\section*{Balanced threshold between missing and merging tin-oxide pillars}

\paragraph{The annotated result.}
A model tin-oxide film has negative tone: a cell of the film stays after development if it has absorbed at least $n$ EUV photons, and it dissolves otherwise. One cell lies in a pillar and absorbs $N_B$ photons. A second cell of equal volume lies in the dark gap between two pillars and absorbs $N_b$ photons. Both counts are Poisson distributed, with means $B$ and $b$, where $0<b<B$. The pillar is missing if $N_B<n$, and the two pillars merge if $N_b\ge n$. The two failures have equal tail exponents at the logarithmic mean of the two counts,
\begin{equation}
n_*=\frac{B-b}{\Lambda},\qquad \Lambda=\ln\frac{B}{b}.
\end{equation}
Numbers below belong to a model with assumed means $B=$ 120 and $b=$ 40. Its balanced threshold is $n_*=$ 72.8 photons.

\paragraph{Beside ``missing'' and ``merge'': what the tone reverses.}
Let the same bright spots fall on a positive-tone film, in which a cell dissolves if its count reaches $n$. Each bright spot now makes a contact hole instead of a pillar. The event $N_B<n$ leaves resist where a hole was wanted, and $N_b\ge n$ removes the wall between two holes. For pillars, the first event removes wanted resist and the second leaves unwanted resist. The material outcome is reversed, but the two inequalities are the same, so $n_*$ is the same for both tones.

\paragraph{Beside ``tail exponent'': where it comes from.}
For a Poisson count $N$ of mean $\mu$, summing the series for the exponential gives
\begin{equation}
\langle e^{\theta N}\rangle=\sum_{k=0}^{\infty}e^{-\mu}\frac{(\mu e^{\theta})^k}{k!}
=\exp\left[\mu(e^{\theta}-1)\right].
\end{equation}
If $\theta\ge0$, then $e^{\theta(N-n)}\ge1$ whenever $N\ge n$. If $\theta\le0$, the same holds whenever $N\le n$. In either case the probability of the tail is at most $\langle e^{\theta(N-n)}\rangle$, that is, at most $\exp[\mu(e^{\theta}-1)-\theta n]$. This bound is smallest at $e^{\theta}=n/\mu$. That value has $\theta>0$ for $n>\mu$ and $\theta<0$ for $n<\mu$, as the two tails require. Hence both tails are bounded by $e^{-I}$ with
\begin{equation}
I(n;\mu)=\mu-n+n\ln\frac{n}{\mu}.
\end{equation}
For $b<n<B$ the missing exponent is $I(n;B)$ and the merging exponent is $I(n;b)$.

\paragraph{Beside ``exponent'': why the bound gives the true decay.}
Take $n$ to be a positive integer. The single Poisson term at $n$ is
\begin{equation}
p_\mu(n)=e^{-\mu}\frac{\mu^n}{n!}=e^{-I(n;\mu)}\,\frac{n^n e^{-n}}{n!}
\ge\frac{e^{-I(n;\mu)}}{e\sqrt n},
\end{equation}
where the last step uses the Stirling bound $n!\le e\sqrt n\,n^n e^{-n}$. The merging probability is at least $p_b(n)$. The missing probability is at least $p_B(n-1)=(n/B)\,p_B(n)$. Therefore
\begin{equation}
I(n;b)\le-\ln P_{\rm merge}\le I(n;b)+1+\tfrac12\ln n,
\end{equation}
\begin{equation}
I(n;B)\le-\ln P_{\rm miss}\le I(n;B)+1+\tfrac12\ln n+\ln\frac{B}{n}.
\end{equation}
If $B$, $b$ and $n$ grow in proportion, the exponents grow in the same proportion, while the added terms grow at most logarithmically. The exponents thus give the leading decay of the failure probabilities.

\paragraph{Beside ``equal'': why there is one crossing.}
The terms $-n+n\ln n$ are common to both exponents and cancel in their difference:
\begin{equation}
I(n;B)-I(n;b)=B-b-n\Lambda.
\end{equation}
This is a straight line in $n$ with slope $-\Lambda<0$, so it has one zero, at $n_*$. At $n=b$ the difference is $I(b;B)>0$, and at $n=B$ it is $-I(B;b)<0$. The zero therefore lies between the two means, where both tail bounds apply.

\paragraph{Beside ``balanced'': what is optimised.}
The derivative of $I(n;\mu)$ with respect to $n$ is $\ln(n/\mu)$. Between $b$ and $B$ the missing exponent therefore falls with $n$, and the merging exponent rises. Their smaller member is largest where they cross. The common value is
\begin{equation}
I_*=b-n_*+n_*\ln\frac{n_*}{b}.
\end{equation}
In the model $I_*=$ 10.8, so each failure probability is at most $e^{-I_*}=$ 2.03 × 10⁻⁵.

The tail exponents $I(n;B)$ and $I(n;b)$ are plotted against the threshold $n$ between the two means, which are held at $B=$ 120 and $b=$ 40. The falling missing curve and the rising merging curve cross at $n_*=$ 72.8. On either side of the crossing, the lower of the two curves lies below $I_*$.

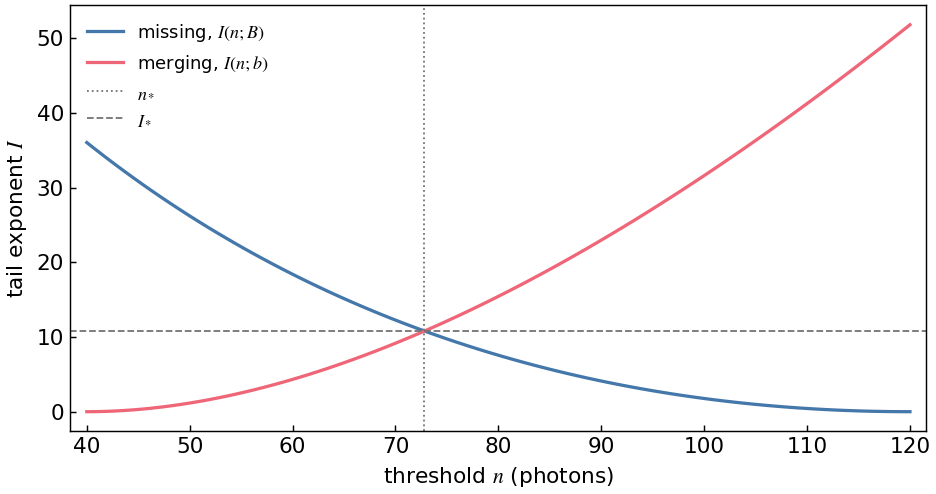

\paragraph{Beside ``logarithmic mean'': where it sits.}
With $x=\Lambda/2$, the three means are
\begin{equation}
\sqrt{Bb},\qquad n_*=\sqrt{Bb}\,\frac{\sinh x}{x},\qquad
\frac{B+b}{2}=\sqrt{Bb}\,\cosh x .
\end{equation}
For $x>0$ one has $1<\sinh x/x<\cosh x$. The balanced threshold lies above the geometric mean and below the arithmetic mean. In the model the three values are 69.3, 72.8 and 80.

\paragraph{Beside ``equal exponents'': the probabilities still differ.}
Counts are integers, so every threshold above 72 and up to 73 acts as the integer threshold $m=$ 73. The model's $n_*$ lies in this interval. The failure probabilities are then the sums
\begin{equation}
P_{\rm miss}=\sum_{k=0}^{m-1}p_B(k),\qquad
P_{\rm merge}=\sum_{k=m}^{\infty}p_b(k).
\end{equation}
They equal 1.53 × 10⁻⁶ and 1.81 × 10⁻⁶. Both lie below $e^{-I_*}$, and the ratio of merging to missing is 1.19. Equal exponents fix the leading exponential factor, while the sums also contain the prefactors and the rounding to $m$.

\section*{A question of response}

The array starts at its balanced threshold. One item is then changed, and each change starts again from the original state:
\begin{enumerate}
\item the dose rises by 5\%, with the threshold held;
\item the volume of both cells shrinks to 0.8 of its value, at fixed dose and fixed threshold count per volume;
\item stray light adds 4 mean counts to the gap cell alone;
\item stray light adds 4 mean counts to both cells;
\item each pillar is charged with two gaps instead of one;
\item the pillars are made in positive tone with an inverted image, and the dose then rises as in the first change.
\end{enumerate}
In which direction do the threshold or the exponents respond, and by how much? In changes 3 to 5 the threshold is reset to restore balance.

\paragraph{Beside change 1: more dose, same threshold.}
\emph{Reasoning.} Both means rise. The pillar mean moves away from the threshold and the gap mean moves towards it, so missing becomes rarer and merging more frequent. Since $n_*$ lies below the arithmetic mean, $B-n_*>n_*-b$, and the missing exponent should gain more than the merging exponent loses.

\emph{Calculation.} Let the dose factor be $s>1$, with $sb<n_*$. Substituting $sB$ and $sb$ in the exponents gives
\begin{equation}
\Delta I_{\rm miss}=(s-1)B-n_*\ln s,\qquad
\Delta I_{\rm merge}=(s-1)b-n_*\ln s .
\end{equation}
Because $\ln s<s-1$, the gain exceeds $(s-1)(B-n_*)$ and the loss is smaller than $(s-1)(n_*-b)$, which confirms the predicted order. The missing exponent rises by 2.45 and the merging exponent falls by 1.55. The threshold term cancels in the difference,
\begin{equation}
\Delta I_{\rm miss}-\Delta I_{\rm merge}=(s-1)(B-b).
\end{equation}
The ratio of the merging bound to the missing bound grows by the factor $e^{(s-1)(B-b)}=$ 54.6. The Poisson sums at $m=$ 73 give a growth factor of 64.7 for the ratio of the probabilities themselves.

\paragraph{Beside change 2: smaller cells.}
\emph{Reasoning.} The means and the threshold shrink together. No failure type is favoured, so the balance stays. Fewer photons decide each cell, so both exponents fall.

\emph{Calculation.} Replace $B$, $b$ and $n$ by $qB$, $qb$ and $qn$. Every term of $I$ acquires the factor $q$, while the logarithms do not change:
\begin{equation}
n_*\to q\,n_*,\qquad I_*\to q\,I_* .
\end{equation}
The threshold becomes 58.3 photons and the exponent becomes 8.65. The common bound on the failure probabilities grows by the factor $e^{(1-q)I_*}=$ 8.68.

\paragraph{Beside changes 3 and 4: the slopes that are needed.}
Differentiating $n_*$ gives
\begin{equation}
\frac{\partial n_*}{\partial B}=\frac{1-n_*/B}{\Lambda}>0,\qquad
\frac{\partial n_*}{\partial b}=\frac{n_*/b-1}{\Lambda}>0 .
\end{equation}
Define $t=\ln(n_*/b)/\Lambda$, which lies between 0 and 1. The chain rule applied to $I_*=I(n_*;b)$ then gives
\begin{equation}
\frac{\partial I_*}{\partial B}=t\left(1-\frac{n_*}{B}\right)>0,\qquad
\frac{\partial I_*}{\partial b}=-(1-t)\left(\frac{n_*}{b}-1\right)<0 .
\end{equation}

\paragraph{Beside change 3: stray light in the gap.}
\emph{Reasoning.} The gap mean moves towards the threshold, so merging gains weight. Balance requires a higher threshold. This brings the threshold closer to the unchanged pillar mean, so the common exponent falls.

\emph{Calculation.} To first order in the added count $d$, the threshold rises by $d\,\partial n_*/\partial b=$ 2.99. Inserting $b+d$ in the logarithmic mean gives a rise of 2.93. The first-order fall of the exponent is 1.49, and the full formula gives a fall of 1.41.

\paragraph{Beside change 4: stray light everywhere.}
\emph{Reasoning.} The difference $B-b$ stays the same, but both Poisson variances rise, since variance equals mean. The two distributions overlap more, so the exponent should fall. It should fall less than in change 3, because the extra counts in the pillar help against missing. One might expect the threshold to rise by the added $d$. The gap distribution, however, broadens by the larger fraction, and this pushes the threshold up further.

\emph{Calculation.} Adding the two slopes of the threshold gives
\begin{equation}
\frac{\partial n_*}{\partial B}+\frac{\partial n_*}{\partial b}
=\frac{n_*}{\Lambda}\left(\frac1b-\frac1B\right)=\frac{n_*^2}{Bb}>1,
\end{equation}
because the logarithmic mean exceeds the geometric mean. This holds at every stage of the addition, so the total rise exceeds $d$. The full formula gives a rise of 4.39 for 4 added counts.

For the exponent, the slopes add to
\begin{equation}
\frac{\partial I_*}{\partial B}+\frac{\partial I_*}{\partial b}
=1-n_*\left(\frac tB+\frac{1-t}{b}\right)<0 .
\end{equation}
The sign follows from $n_*=B^t b^{1-t}$ and the weighted inequality of arithmetic and geometric means, by which the bracket exceeds $B^{-t}b^{-(1-t)}=1/n_*$. The exponent falls by 0.597, compared with 1.41 in change 3.

\paragraph{Beside change 5: two gaps for each pillar.}
\emph{Reasoning.} In a large periodic square array each pillar has four nearest neighbours, and each gap is shared by two pillars. With one critical cell per gap there are two gap cells per pillar cell. Merging has twice as many opportunities, so a balance of expected failures requires a higher threshold.

\emph{Calculation.} Expected numbers add without any assumption of independence. For $g$ gaps per pillar, balance of the exponential bounds requires $e^{-I(n;B)}=g\,e^{-I(n;b)}$. Taking logarithms gives
\begin{equation}
n_g=\frac{B-b+\ln g}{\Lambda}=n_*+\frac{\ln g}{\Lambda},
\end{equation}
provided that $n_g<B$. For $g=2$ the threshold rises by 0.631 photons. The missing exponent falls by 0.312 and the merging exponent rises by 0.381. These two amounts add up to $\ln2$, the weight of the second gap.

\paragraph{Beside change 6: pillars in positive tone.}
\emph{Reasoning.} A positive-tone pillar must be dark and its gap bright. The pillar cell now has mean $b$ and the gap cell has mean $B$. A pillar is missing if its cell reaches the threshold, and two pillars merge if the gap cell stays below it. The failure names have changed places between the two tails, so more dose should now cause missing pillars and prevent merging.

\emph{Calculation.} Exchanging $B$ and $b$ reverses the sign of both the numerator and the logarithm in $n_*$:
\begin{equation}
\frac{b-B}{\ln(b/B)}=\frac{B-b}{\ln(B/b)} .
\end{equation}
The balanced threshold stays at 72.8 photons. After the dose increase of change 1, the missing exponent falls by 1.55 and the merging exponent rises by 2.45. The sizes are those of the negative-tone pillars, and the signs attached to the two failure names are reversed.